Dear colleague,

For an atom in the axial vibrational state $n$ of a lattice of depth $U=uE_R$, detuned by $d$ from the E1-magic frequency, the light shift $\delta\nu$ of your clock line is
\begin{equation}\label{eq:result}
\begin{split}
h\,\delta\nu={}&(a'd-a_{qm})\left(n+\tfrac12\right)u^{1/2}
-\left[a'd+\tfrac32\,b\left(n^2+n+\tfrac12\right)\right]u\\
&+2b\left(n+\tfrac12\right)u^{3/2}-b\,u^2 .
\end{split}
\end{equation}
Here $E_R$ is the lattice recoil energy. The coefficients $a'$, $a_{qm}$ and $b$ measure how the two clock states differ in the frequency slope of the electric-dipole (E1) polarisability, in the combined magnetic-dipole (M1) and electric-quadrupole (E2) polarisability, and in the hyperpolarisability.

\section*{Premises and conventions}

I take an atom of mass $m$ with two clock states $\sigma=g,e$ of definite parity, whose light shifts do not depend on the magnetic sublevel. It moves along the axis $z$ of a linearly polarised standing wave of frequency $\nu_L$ and wave number $k$, formed by two plane waves of equal amplitude. I include no transverse motion. The light is far from every atomic resonance and the internal state follows the motion adiabatically, so the light shift of each state acts as a potential for that motion.

The electric field amplitude varies as $\cos kz$. Its gradient and, by Faraday's law, the magnetic field vary as $\sin kz$. In second order the E1 coupling therefore gives an energy proportional to $\cos^2kz$, while the M1 and E2 couplings give one proportional to $\sin^2kz$. Cross terms between E1 and the other two are odd under parity and have no expectation value in either clock state. The E1 coupling in fourth order gives an energy proportional to $\cos^4kz$. Keeping these three contributions, I write
\begin{equation}\label{eq:potential}
U_\sigma(z)=-\alpha_\sigma I\cos^2kz-\alpha^{qm}_\sigma I\sin^2kz-\beta_\sigma I^2\cos^4kz ,
\end{equation}
where $I$ is the intensity at an antinode. This equation fixes the signs and the normalisation of $\alpha_\sigma$, $\alpha^{qm}_\sigma$ and $\beta_\sigma$.

The E1-magic frequency $\nu_{E1}$ is the one at which $\alpha_g=\alpha_e=\alpha_0$. I take $\alpha_0>0$, so that the E1 term traps the atom at the antinodes, and I put $d=\nu_L-\nu_{E1}$. With
\begin{equation}
x=kz,\qquad E_R=\tfrac12(\hbar k)^2/m,\qquad u=\frac{\alpha_0I}{E_R},
\end{equation}
the Hamiltonian of the motion, in units of $E_R$, is
\begin{equation}\label{eq:H}
H_\sigma=-\frac{\partial^2}{\partial x^2}-A_\sigma u\cos^2x-Q_\sigma u\sin^2x-B_\sigma u^2\cos^4x ,
\end{equation}
where $A_\sigma=\alpha_\sigma/\alpha_0$, $Q_\sigma=\alpha^{qm}_\sigma/\alpha_0$ and $B_\sigma=\beta_\sigma E_R/\alpha_0^2$. The coefficients of Eq.~\eqref{eq:result} are defined by
\begin{equation}\label{eq:coeff}
a'd=E_R(A_e-A_g),\qquad a_{qm}=E_R(Q_e-Q_g),\qquad b=E_R(B_e-B_g).
\end{equation}
The first definition takes the E1 difference to be linear in $d$, while $k$, $E_R$, $Q_\sigma$ and $B_\sigma$ are evaluated at $\nu_{E1}$. Thus $a_{qm}$ and $b$ are energies and $a'$ is an energy per unit frequency.

I assume that you probe the line that leaves $n$ unchanged, so that $h\,\delta\nu=E_R(\mathcal E_e-\mathcal E_g)$, with $\mathcal E_\sigma$ the $n$th level of $H_\sigma$. I work to first order in $A_\sigma-1$, $Q_\sigma$ and $B_\sigma u$, and for a deep lattice, $u^{1/2}\gg n+\frac12$. Two abbreviations serve throughout:
\begin{equation}
s=n+\tfrac12,\qquad N=n^2+n+\tfrac12=s^2+\tfrac14 .
\end{equation}

\section*{First route: the levels of two anharmonic wells}

On this route I find the levels of each clock state in its own well and then subtract them. Dropping the label $\sigma$ for the moment and using $\cos^2x=1-\sin^2x$, I write the potential in Eq.~\eqref{eq:H} as
\begin{equation}
-Au-Bu^2+K\sin^2x-Bu^2\sin^4x,\qquad K=(A-Q)u+2Bu^2 .
\end{equation}
The bottom of the well contains no $Q$, because the magnetic field and the field gradient vanish at an antinode. The multipolar term enters through the stiffness $K$, which I take to be positive. About $x=0$ we have $\sin^2x=x^2-x^4/3+O(x^6)$ and $\sin^4x=x^4+O(x^6)$, so
\begin{equation}\label{eq:well}
H=-Au-Bu^2+\left(-\frac{\partial^2}{\partial x^2}+Kx^2\right)-Lx^4+O(x^6),
\qquad L=\frac K3+Bu^2 .
\end{equation}

The bracket is a harmonic oscillator. With ladder operators obeying $[c,c^\dagger]=1$ and
\begin{equation}
x=K^{-1/4}\,\frac{c+c^\dagger}{\sqrt{2}},
\end{equation}
it becomes $K^{1/2}(2c^\dagger c+1)$, with levels $2sK^{1/2}$. I treat the quartic term in first-order perturbation theory, which requires the expectation value of $(c+c^\dagger)^4$. That is the squared norm of
\begin{equation}
(c+c^\dagger)^2|n\rangle=\sqrt{n(n-1)}\,|n-2\rangle+(2n+1)|n\rangle+\sqrt{(n+1)(n+2)}\,|n+2\rangle ,
\end{equation}
namely $6n^2+6n+3=6N$. Hence $\langle x^4\rangle=\frac32N/K$, and the quartic term adds $-\frac32NL/K$ to the level. Inserting $L$ gives
\begin{equation}\label{eq:level}
\mathcal E=-Au-Bu^2+2sK^{1/2}-\frac N2-\frac{3NB}{2}\,\frac{u}{K}\,u.
\end{equation}
The term $-N/2$ is the anharmonicity of the $\sin^2x$ well. It is independent of the stiffness, so it is the same for both clock states and cancels in the transition. The last term comes from the change in the shape of the well made by the hyperpolarisability, and it differs between the states.

The order of the omitted terms follows on putting $y=K^{1/4}x$ and $\zeta=Bu^2/K$. The oscillator spacing is then twice $K^{1/2}$, the quartic term is $-(\frac13+\zeta)y^4$, and the sextic term is $K^{-1/2}y^6$ times a linear function of $\zeta$. The sextic term in first order and the quartic term in second order therefore each contribute $K^{-1/2}$ times a polynomial in $\zeta$.

I now linearise Eq.~\eqref{eq:level} in $A-1$, $Q$ and $Bu$. Since $K=u[1+(A-1)-Q+2Bu]$, to first order
\begin{equation}
K^{1/2}=u^{1/2}\left[1+\tfrac12(A-1-Q)+Bu\right],\qquad \zeta=Bu .
\end{equation}
With the state label restored, the level is
\begin{equation}\label{eq:linear}
\begin{split}
\mathcal E_\sigma={}&-u+2su^{1/2}-\frac N2+(A_\sigma-1-Q_\sigma)\,s\,u^{1/2}\\
&-\left[A_\sigma-1+\tfrac32NB_\sigma\right]u+2sB_\sigma u^{3/2}-B_\sigma u^2 .
\end{split}
\end{equation}
The first three terms are common to $g$ and $e$. Subtracting the two levels, multiplying by $E_R$ and using Eq.~\eqref{eq:coeff}, I obtain
\begin{equation}
h\,\delta\nu=(a'd-a_{qm})\,s\,u^{1/2}-\left[a'd+\tfrac32bN\right]u+2bs\,u^{3/2}-b\,u^2 ,
\end{equation}
which is Eq.~\eqref{eq:result}. The same linearisation turns the omitted terms into contributions of order $(a'd-a_{qm})u^{-1/2}$ and $b\,u^{1/2}$.

You can read the origin of each term from this route. The terms $-a'd\,u$ and $-bu^2$ are the difference between the two well bottoms. The two terms with half-integer powers of $u$ are the difference between the two vibrational quanta, multiplied by $n+\frac12$. The term $-\frac32bNu$ is the difference between the two anharmonic corrections.

\section*{Second route: moments in the periodic lattice}

On this route I keep the whole periodic potential until the last step, where its harmonic approximation fixes the leading term of the band energy. Let $S=\sin^2x$, and split Eq.~\eqref{eq:H} as $H_\sigma=H_0-u+W_\sigma$, with
\begin{equation}
H_0=-\frac{\partial^2}{\partial x^2}+uS,\qquad
W_\sigma=-(A_\sigma-1)u(1-S)-Q_\sigma uS-B_\sigma u^2(1-S)^2 .
\end{equation}
Let $\psi$ be the Bloch state of $H_0$ in band $n$, with energy $\varepsilon$ and $\psi(x+\pi)=e^{i\pi\kappa}\psi(x)$, normalised over one period. I take $0<\kappa<1$, where the levels at fixed $\kappa$ are nondegenerate. The perturbation $W_\sigma$ has the period of the lattice and conserves $\kappa$, so its first-order effect is its expectation value in $\psi$. In terms of the moments $M_j=\langle S^j\rangle$, with $M_0=1$, the difference between the clock states at equal $n$ and $\kappa$ is
\begin{equation}\label{eq:first}
h\,\delta\nu=-a'd\,u+(a'd-a_{qm})\,uM_1-b\,u^2\,(1-2M_1+M_2).
\end{equation}
The problem is thereby reduced to finding two moments. Since $\partial H_0/\partial u=S$, the Hellmann--Feynman theorem at fixed $\kappa$ gives the first:
\begin{equation}\label{eq:HF}
M_1=\frac{\partial\varepsilon}{\partial u}.
\end{equation}

The higher moments follow from an equation for the density $\rho=|\psi|^2$. Write $V=uS$, and let primes on functions denote derivatives with respect to $x$. The Schr\"odinger equation $\psi''=(V-\varepsilon)\psi$ gives $\rho''=2|\psi'|^2+2(V-\varepsilon)\rho$ and $(|\psi'|^2)'=(V-\varepsilon)\rho'$. One more differentiation of $\rho''$ then eliminates $\psi'$:
\begin{equation}
\rho'''=4(V-\varepsilon)\rho'+2\rho\,(\partial V/\partial x) .
\end{equation}
I multiply this by a smooth function $f$ of period $\pi$ and integrate by parts over one period. The boundary terms cancel because $\rho$, $V$ and $f$ are periodic, which leaves the hypervirial relation
\begin{equation}\label{eq:hyper}
\langle f'''\rangle+4\langle(\varepsilon-V)f'\rangle-2\langle fV'\rangle=0 .
\end{equation}

Choose $f=S^j\sin x\cos x$ with integer $j\ge0$. From $(S')^2=4S(1-S)$ and $S''=2(1-2S)$ one finds
\begin{equation}
\begin{split}
f'&=(2j+1)S^j-2(j+1)S^{j+1},\\
f'''&=2j(4j^2-1)S^{j-1}-4(2j+1)(2j^2+2j+1)S^j+8(j+1)^3S^{j+1},\\
fV'&=2uS^{j+1}(1-S).
\end{split}
\end{equation}
All three are polynomials in $S$, so Eq.~\eqref{eq:hyper} becomes a recursion among the moments:
\begin{equation}\label{eq:rec}
\begin{split}
2(j+1)\left[u+\varepsilon-(j+1)^2\right]M_{j+1}={}&(2j+3)\,uM_{j+2}+\tfrac12j(4j^2-1)M_{j-1}\\
&+(2j+1)\left[\varepsilon-(2j^2+2j+1)\right]M_j .
\end{split}
\end{equation}
Its first three members are
\begin{equation}\label{eq:j0}
2(u+\varepsilon-1)M_1=3uM_2+\varepsilon-1,
\end{equation}
\begin{equation}\label{eq:j1}
4(u+\varepsilon-4)M_2=5uM_3+3(\varepsilon-5)M_1+\tfrac32,
\end{equation}
\begin{equation}\label{eq:j2}
6(u+\varepsilon-9)M_3=7uM_4+5(\varepsilon-13)M_2+15M_1 .
\end{equation}
No assumption about the depth has entered so far. Equations~\eqref{eq:first}, \eqref{eq:HF} and \eqref{eq:j0} thus give the first-order level difference at equal $\kappa$, at any depth, in terms of the band energy $\varepsilon(u)$ and its slope.

For a deep lattice I need one further input, the leading behaviour of $\varepsilon$. When $\varepsilon\ll u$, I put $S\approx x^2$, and the classical orbit in a well is an ellipse in phase space with semi-axes $\varepsilon^{1/2}$ and $(\varepsilon/u)^{1/2}$. The Bohr--Sommerfeld rule sets its area $\pi\varepsilon/u^{1/2}$ equal to $2\pi(n+\frac12)$, so $\varepsilon=2su^{1/2}$ in leading order. On this orbit $S$ is at most $\varepsilon/u$, which is of order $u^{-1/2}$. I accordingly take $\varepsilon$ and the moments to have asymptotic series in powers of $u^{-1/2}$ that may be differentiated term by term, with $M_j$ starting at $u^{-j/2}$:
\begin{equation}
\begin{split}
\varepsilon&=2su^{1/2}+e_0+e_1u^{-1/2}+\dots,\\
M_2&=p_0u^{-1}+p_1u^{-3/2}+\dots,\qquad M_3=r_0u^{-3/2}+\dots
\end{split}
\end{equation}
Equation~\eqref{eq:HF} now gives
\begin{equation}\label{eq:M1}
M_1=s\,u^{-1/2}-\tfrac12e_1u^{-3/2}+\dots
\end{equation}
There is no term in $u^{-1}$, because the constant $e_0$ has no derivative. The terms of order $u^0$ in Eq.~\eqref{eq:j1} read $4p_0=6s^2+\frac32$, so that $p_0=\frac32N$. Through order $u^{-1}$ the two moments are therefore $M_1=su^{-1/2}$ and $M_2=\frac32Nu^{-1}$, and Eq.~\eqref{eq:first} becomes
\begin{equation}
h\,\delta\nu=-a'd\,u+(a'd-a_{qm})\,s\,u^{1/2}-b\left(u^2-2s\,u^{3/2}+\tfrac32Nu\right).
\end{equation}
Collected by powers of $u$, this is again Eq.~\eqref{eq:result}.

The recursion also supplies the first omitted term. I take Eq.~\eqref{eq:j0} at order $u^0$, and then Eqs.~\eqref{eq:j2}, \eqref{eq:j1} and \eqref{eq:j0}, in that sequence, at order $u^{-1/2}$. Each step fixes one new coefficient:
\begin{equation}
\begin{aligned}
4s^2&=3p_0+e_0-1, & e_0&=-\tfrac12N,\\
6r_0&=10sp_0+15s, & r_0&=\tfrac58s(4s^2+5),\\
4p_1+8sp_0&=5r_0+3s(e_0-5), & p_1&=-\tfrac1{16}s(4s^2+11),\\
2s(e_0-1)-e_1&=3p_1+e_1, & e_1&=-\tfrac1{32}s(4s^2+3).
\end{aligned}
\end{equation}
The value of $e_0$ reproduces the constant $-N/2$ of Eq.~\eqref{eq:level}. Carrying $e_1$ and $p_1$ into Eq.~\eqref{eq:first} adds to $h\,\delta\nu$ the amount
\begin{equation}\label{eq:next}
\Delta=\frac{s(4s^2+3)}{64}\,(a'd-a_{qm})\,u^{-1/2}+\frac{s(12s^2+25)}{32}\,b\,u^{1/2},
\end{equation}
whose two parts have the orders found on the first route. Equation~\eqref{eq:result} is thus the shift with the spatial averages kept through order $u^{-1}$. It is not complete as a series in $u$ through $u^{1/2}$, since $\Delta$ contains a term in $b\,u^{1/2}$.

\section*{What each route assumes}

Both routes rest on the potential of Eq.~\eqref{eq:potential}, on motion along the axis at a single intensity, on an unchanged $n$, and on an E1 difference linear in $d$. Both end at first order in $A_\sigma-1$, $Q_\sigma$ and $B_\sigma u$, and at large $u^{1/2}/s$. The smallness is required of each clock state separately, because Eq.~\eqref{eq:linear} drops products such as $Q_g(B_e-B_g)$ along with the squares of the differences. The depth is therefore bounded on both sides, by $u^{1/2}\gg s$ and by $|B_\sigma|u\ll1$. The agreement of the routes checks the algebra that follows from these shared premises, and does not test the premises themselves.

The first route makes the deep-lattice expansion first. It replaces the lattice by a single well, which excludes tunnelling from the outset. It also assumes that the Taylor series of that well may be cut after $x^4$ and the quartic term taken in first order. It needs no smallness of $A_\sigma-1$, $Q_\sigma$ or $B_\sigma u$ until its last step. Equation~\eqref{eq:level} therefore remains available to you for two wells of quite different stiffness, provided that each has $K^{1/2}\gg s$ and $|\zeta|$ at most of order one.

The second route linearises first. It assumes from the outset that $W_\sigma$ is a weak perturbation, so that both clock states share the motional state $\psi$, and it compares them at equal $\kappa$. Tunnelling is contained in Eqs.~\eqref{eq:first}, \eqref{eq:HF} and \eqref{eq:rec}, which still give the level difference at equal $\kappa$ in a shallow lattice. The deep lattice enters at the last step, through the assumed form of the series and the Bohr--Sommerfeld value of its leading coefficient. The coefficients found there contain no $\kappa$, so the width of the band is dropped at that step. The two routes thus take the same two limits in opposite order and reach the same four terms.

\section*{The operational magic point}

An operational magic point is a pair $(u,d)$ at which both $\delta\nu=0$ and $\partial\,\delta\nu/\partial u=0$, the derivative being taken at fixed $d$ and $n$. I assume $a'\neq0$ and $b\neq0$. With $w=u^{1/2}$, Eq.~\eqref{eq:result} reads $h\,\delta\nu=wG(w)$, where
\begin{equation}
G(w)=-a'd\,(w-s)-a_{qm}s-b\left(w^3-2sw^2+\tfrac32Nw\right).
\end{equation}
For $w>0$ the two conditions are equivalent to $G=0$ and $\partial G/\partial w=0$. The second of these fixes the detuning,
\begin{equation}\label{eq:dop}
a'd=-b\left(3w^2-4sw+\tfrac32N\right),
\end{equation}
and substituting this in the first leaves a cubic for the depth,
\begin{equation}\label{eq:cubic}
\frac{a_{qm}}{b}=C(w)\equiv\frac{2w^3}{s}-5w^2+4sw-\frac32N .
\end{equation}
The operational depth therefore depends on $n$ and on the ratio $a_{qm}/b$, and is independent of $a'$.

For the vibrational energy $2sw$ to lie below the barrier $w^2$ we need $w>2s$. In that range $\partial C/\partial w=2(3w-2s)(w-s)/s$ is positive, and $C$ rises without bound from $C(2s)=\frac52s^2-\frac38$, which is positive for every $n$. Equation~\eqref{eq:cubic} thus has one root in the range if $a_{qm}/b>\frac52s^2-\frac38$, and none otherwise. In particular, $a_{qm}$ and $b$ must have the same sign. The bracket in Eq.~\eqref{eq:dop} is positive in the same range, so $a'd$ has the sign opposite to that of $b$. At the point itself, the remaining sensitivities to depth and detuning are
\begin{equation}\label{eq:sens}
h\,\frac{\partial^2\delta\nu}{\partial u^2}=-b\left(\frac32-\frac sw\right),\qquad
h\,\frac{\partial\,\delta\nu}{\partial d}=-a'\,(u-sw).
\end{equation}

\section*{A model for your ytterbium lattice}

For your ytterbium isotope I take a mass of 171 amu and place the E1-magic wavelength at your lattice wavelength of 759.4 nm, which gives $E_R/h=2.02$ kHz. For the three atomic coefficients I assume the round values $a'/h=25$ $\mu$Hz/MHz, $a_{qm}/h=-1.0$ mHz and $b/h=-1.0$ $\mu$Hz. The operating point and the shifts below belong to this model and are not data for ytterbium.

For $n=0$, Eqs.~\eqref{eq:cubic} and \eqref{eq:dop} give $u=45.1$ and $d=4.91$ MHz. At this depth, but with $d=0$, Eq.~\eqref{eq:result} gives a shift of $5.13$ mHz, so tuning to the E1-magic frequency does not null the shift. At the operational detuning, lowering or raising the depth by 10 per cent gives $14.3$ $\mu$Hz or $14.8$ $\mu$Hz. Both are positive, in accord with the curvature in Eq.~\eqref{eq:sens} for $b<0$. The slope with respect to detuning is $-1.04$ mHz/MHz.

The operating point belongs to one vibrational state. At the point just found for $n=0$, Eq.~\eqref{eq:result} shifts an atom in $n=1$ by $7.07$ mHz. If 1 per cent of your atoms are in $n=1$ and the rest in $n=0$, the population-weighted mean shift is $71$ $\mu$Hz.

To test the formula without either expansion, I diagonalise Eq.~\eqref{eq:H} for each clock state in the plane waves $e^{i(2l+\kappa)x}$, with $\kappa=\frac12$ and integer $|l|\le15$. I assume $A_g=1$ and $Q_g=B_g=0$, and take the values for $e$ from Eq.~\eqref{eq:coeff}. In this basis the kinetic energy is diagonal, with elements $(2l+\kappa)^2$. The matrix of $\cos^2x$ has $\frac12$ on the diagonal and $\frac14$ on the first off-diagonals, and that of $\cos^4x$ has $\frac38$, $\frac14$ and $\frac1{16}$ on the diagonal, first and second off-diagonals. For $n=0$ at the operational detuning, the shifts in $\mu$Hz are as follows.

\begin{center}
\begin{tabular}{rrrr}
\hline
$u$ & Eq.~\eqref{eq:result} & with $\Delta/h$ added & diagonalisation\\
\hline
30 & $151.2$ & $155.2$ & $157.7$\\
45.1 & $0$ & $2.3$ & $3.8$\\
60 & $165.1$ & $166.2$ & $167.3$\\
100 & $2416.2$ & $2415.3$ & $2415.9$\\
\hline
\end{tabular}
\end{center}

Over these four depths, Eq.~\eqref{eq:result} differs from the diagonalisation by at most 6.5 $\mu$Hz. With the term of Eq.~\eqref{eq:next} added, the largest difference falls to 2.5 $\mu$Hz.

At the operational detuning the shift touches zero at $u=45.1$ without crossing it, as you can see in the plot of Eq.~\eqref{eq:result} against depth for $n=0$ and the model coefficients. The points are the diagonalisation at that detuning for the first three depths of the table. With $d$ lower by 0.1 MHz the shift stays positive, while with $d$ higher by the same amount it vanishes at two depths, at neither of which is it stationary.

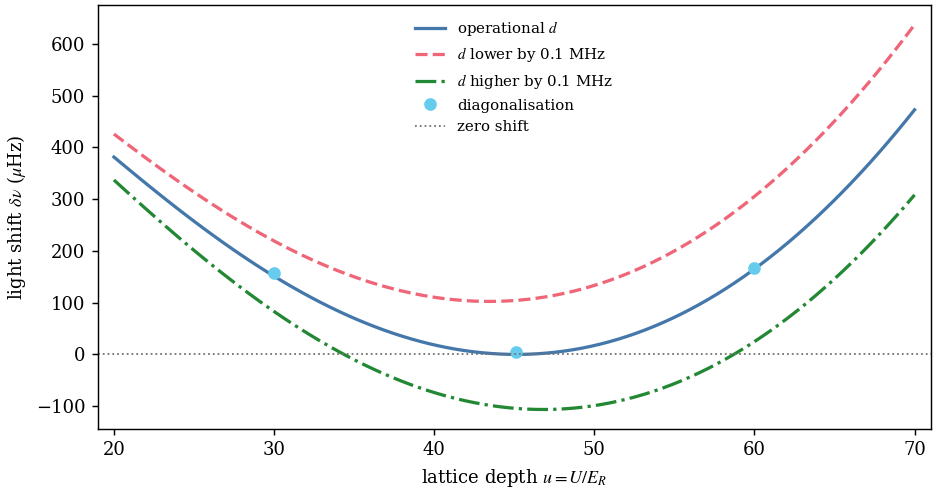

